The product state behind the condensate virial theorem

For a condensate in an isotropic harmonic trap, the dilation generator yields 2E_kin − 2E_trap + 3E_int = 0. One assumption in this relation is that all atoms share one orbital. This section locates that assumption, derives the first correction from correlated pairs, and evaluates it for a model of trapped sodium.

Where the assumption enters

Let V(r) = mω²r²/2 be the trap potential, v(r) the pair potential and

D = ∫ d³r ψ†(r) [(r·p + p·r)/2] ψ(r), with p = −iħ∇.

In a stationary state ⟨[H, D]⟩ = 0, which reads

2E_kin = ⟨Σ_i r_i·∇V(r_i)⟩ + ⟨Σ_(i<j) r_ij v′(r_ij)⟩.

No product state has been used so far. The trap term equals 2E_trap, because V has degree 2. The pair term still needs the pair correlations of the state.

The mean-field step puts all N atoms in one orbital, replaces v by gδ(r_i − r_j) with g = 4πħ²a/m, and writes N for N − 1. Here a > 0 is the scattering length. The interaction energy becomes

E_int = (g/2) ∫ n² d³r,

where n is the density. The operator exp(−iηD/ħ) turns an orbital φ(r) into e^(−3η/2) φ(e^(−η) r), and so n(r) into e^(−3η) n(e^(−η) r). Under this stretching E_kin, E_trap and E_int acquire the factors e^(−2η), e^(2η) and e^(−3η). Setting the derivative of their sum to zero at η = 0 gives the mean-field theorem. The coefficient 3 therefore comes from the energy density gn²/2, which contains no pair correlations.

The theorem for a general local energy

Now let the interaction energy density be a function e(n), taken from a uniform gas at the local density. The energy is

E[n] = E_kin + E_trap + ∫ e(n) d³r, with E_kin = (1/2)(ħ²/m) ∫ |∇√n|² d³r.

In this functional E_kin is the kinetic energy of the density profile; the kinetic energy of the fluctuations is counted in e(n). The ground-state density makes E stationary at fixed N, and stretching conserves N. After the change of variable r → e^η r,

∫ e(n) d³r → e^(3η) ∫ e(e^(−3η) n) d³r.

The derivative at η = 0 is −3 ∫ (n de/dn − e) d³r. Hence

2E_kin − 2E_trap + 3 ∫ (n de/dn − e) d³r = 0.

A term of e(n) proportional to n^q contributes 3(q − 1) times its energy. For q = 2 the factor is 3, as before.

The first correction to e(n)

Consider a uniform gas of density n in a volume Ω, with ε_k = (1/2)ħ²k²/m and bare contact coupling g₀. Bogoliubov theory keeps terms up to second order in the operators a_k with k ≠ 0. At fixed N,

H = (g₀/2)N²/Ω + Σ_(k≠0) [(ε_k + gn) a_k†a_k + (gn/2)(a_k a_(−k) + a_(−k)† a_k†)].

In the second-order terms g₀ has been replaced by g, which is consistent at this order.

Each pair of modes k, −k has the form A(a†a + b†b) + B(ab + b†a†), with A = ε_k + gn and B = gn. Set a = α cosh θ − β† sinh θ and b = β cosh θ − α† sinh θ. The terms αβ and β†α† vanish when tanh 2θ = B/A. The constant left over is

A(cosh 2θ − 1) − B sinh 2θ = √(A² − B²) − A.

With E_k = √(ε_k² + 2gn ε_k), each k thus contributes (E_k − ε_k − gn)/2 to the ground-state energy.

At large k this contribution tends to −(gn)²/(4ε_k), and its sum diverges. The coupling g₀ must be expressed through a to the same order. The second Born approximation at zero energy gives

g₀ = g + (g²/Ω) Σ_(k≠0) 1/(2ε_k).

Inserted in (g₀/2)N²/Ω, the second term adds (gn)²/(4ε_k) for each k and removes the divergence. The energy density beyond gn²/2 is therefore

e₁(n) = (1/2) ∫ d³k/(2π)³ [E_k − ε_k − gn + (gn)²/(2ε_k)].

Substituting ε_k = gn x² gives

e₁(n) = (1/4π²) (2mgn/ħ²)^(3/2) gn J,

J = ∫₀^∞ x² [x√(x² + 2) − x² − 1 + 1/(2x²)] dx.

An antiderivative of the integrand is

(x² + 2)^(5/2)/5 − 2(x² + 2)^(3/2)/3 − x⁵/5 − x³/3 + x/2.

It tends to 0 as x → ∞ and equals −8√2/15 at x = 0, so J = 8√2/15. With g = 4πħ²a/m this becomes

e₁(n) = (gn²/2) · (8/15)(16/√π) √(na³).

This is the Lee–Huang–Yang energy density. It is proportional to n^(5/2), so its virial factor is 3 · 3/2 = 9/2. Writing E₁ = ∫ e₁(n) d³r, the corrected theorem is

2E_kin − 2E_trap + 3E_int = −(9/2) E₁.

The right-hand side is negative for a > 0.

Evaluation in the trap

E₁ is already of first order in √(na³), so to this order it may be evaluated with the mean-field density. In the Thomas–Fermi approximation, which drops the gradient term when the profile is determined,

n(r) = n₀(1 − r²/R²) for r < R, with gn₀ = mω²R²/2.

Normalisation gives N = (8π/15) n₀R³. With ℓ = √(ħ/mω), these two relations yield

R = ℓ (15Na/ℓ)^(1/5).

The two radial integrals needed, with x = r/R, are

∫₀¹ x²(1 − x²)^(5/2) dx = (5/16)(π/16) and ∫₀¹ x²(1 − x²)² dx = (8/15)(1/7).

The energy ratio follows:

E₁/E_int = (35√π/16) √(n₀a³) = [35/(32√2)] aR/ℓ².

At fixed a and ω it grows as N^(1/5), through R.

Size for the sodium model

Take N = 10⁶ atoms of mass 22.99 amu in a trap of frequency ω/2π = 100 Hz, with an assumed scattering length a = 3 nm. The results are those of this model:

ℓ = 2.10 μm
R = 15.4 μm
n₀ = 1.63 × 10¹⁴ cm⁻³
√(n₀a³) = 0.00210
E₁/E_int = 0.813 %

The local form of e₁ presumes that the length ξ = ħ/√(2mgn₀), which sets the scale of the fluctuation integral, is short compared with R. Here ξ/R = (ℓ/R)² = 0.0185.

The mismatch in the mean-field theorem, measured against its interaction term, is

(9/2)E₁/(3E_int) = (3/2)E₁/E_int = 1.22 %.

Since E_int/N = 2gn₀/7 in the Thomas–Fermi profile, (9/2)E₁ amounts to 0.283 ħω per atom.

The correction also affects an interaction energy inferred from E_kin and E_trap. The mean-field theorem would assign it the value 2(E_trap − E_kin)/3. By the corrected theorem,

2(E_trap − E_kin)/3 = E_int + (3/2)E₁ = (E_int + E₁) + E₁/2.

The inferred value exceeds the full interaction energy E_int + E₁ by E₁/2, which is 0.407 % of E_int in this model. Adding E₁ to the interaction energy while keeping the factor 3 therefore does not restore the theorem: the correlation energy also scales with a different power of the density.

The interaction energy inferred from the mean-field theorem is compared here with the full value E_int + E₁, each as its excess over E_int, for scattering lengths around that of the model. The atom number N = 10⁶, the mass 22.99 amu and the trap frequency ω/2π = 100 Hz are held fixed. Both excesses grow with a, and the gap between them, E₁/2, widens.

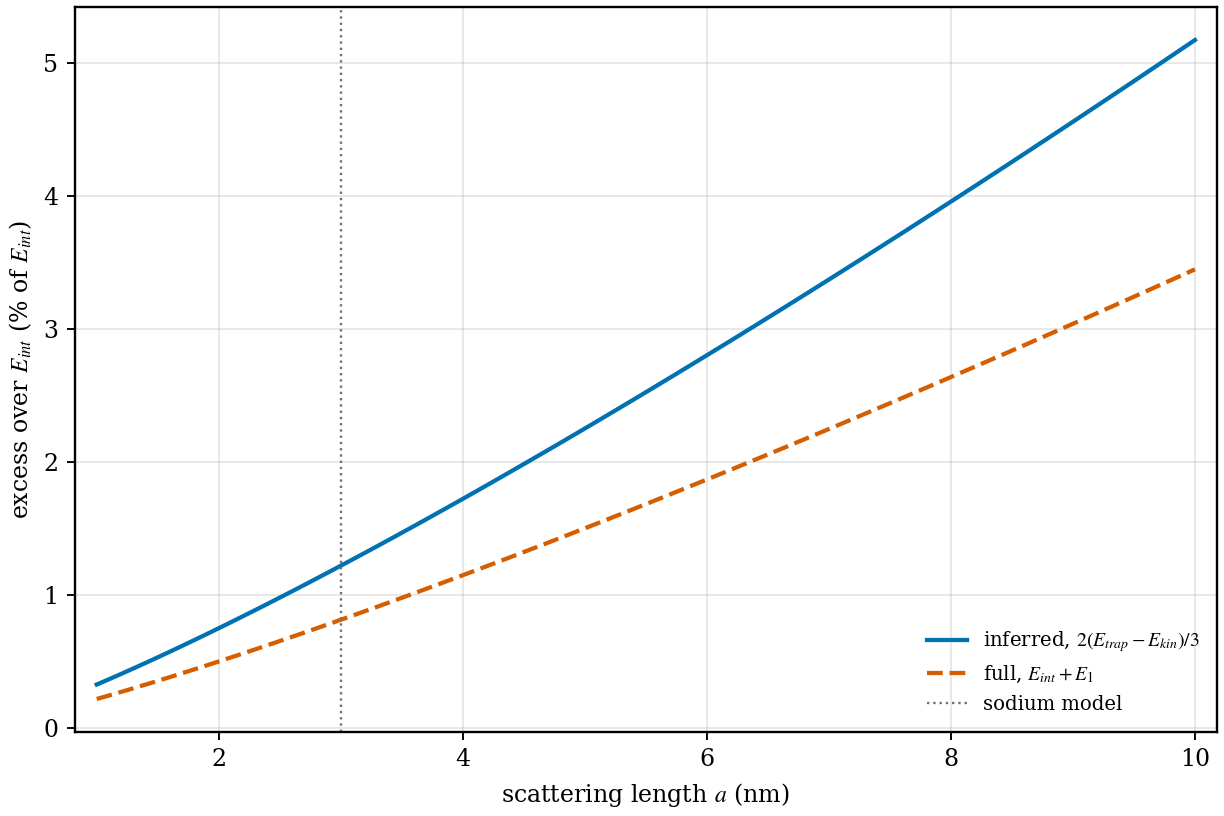

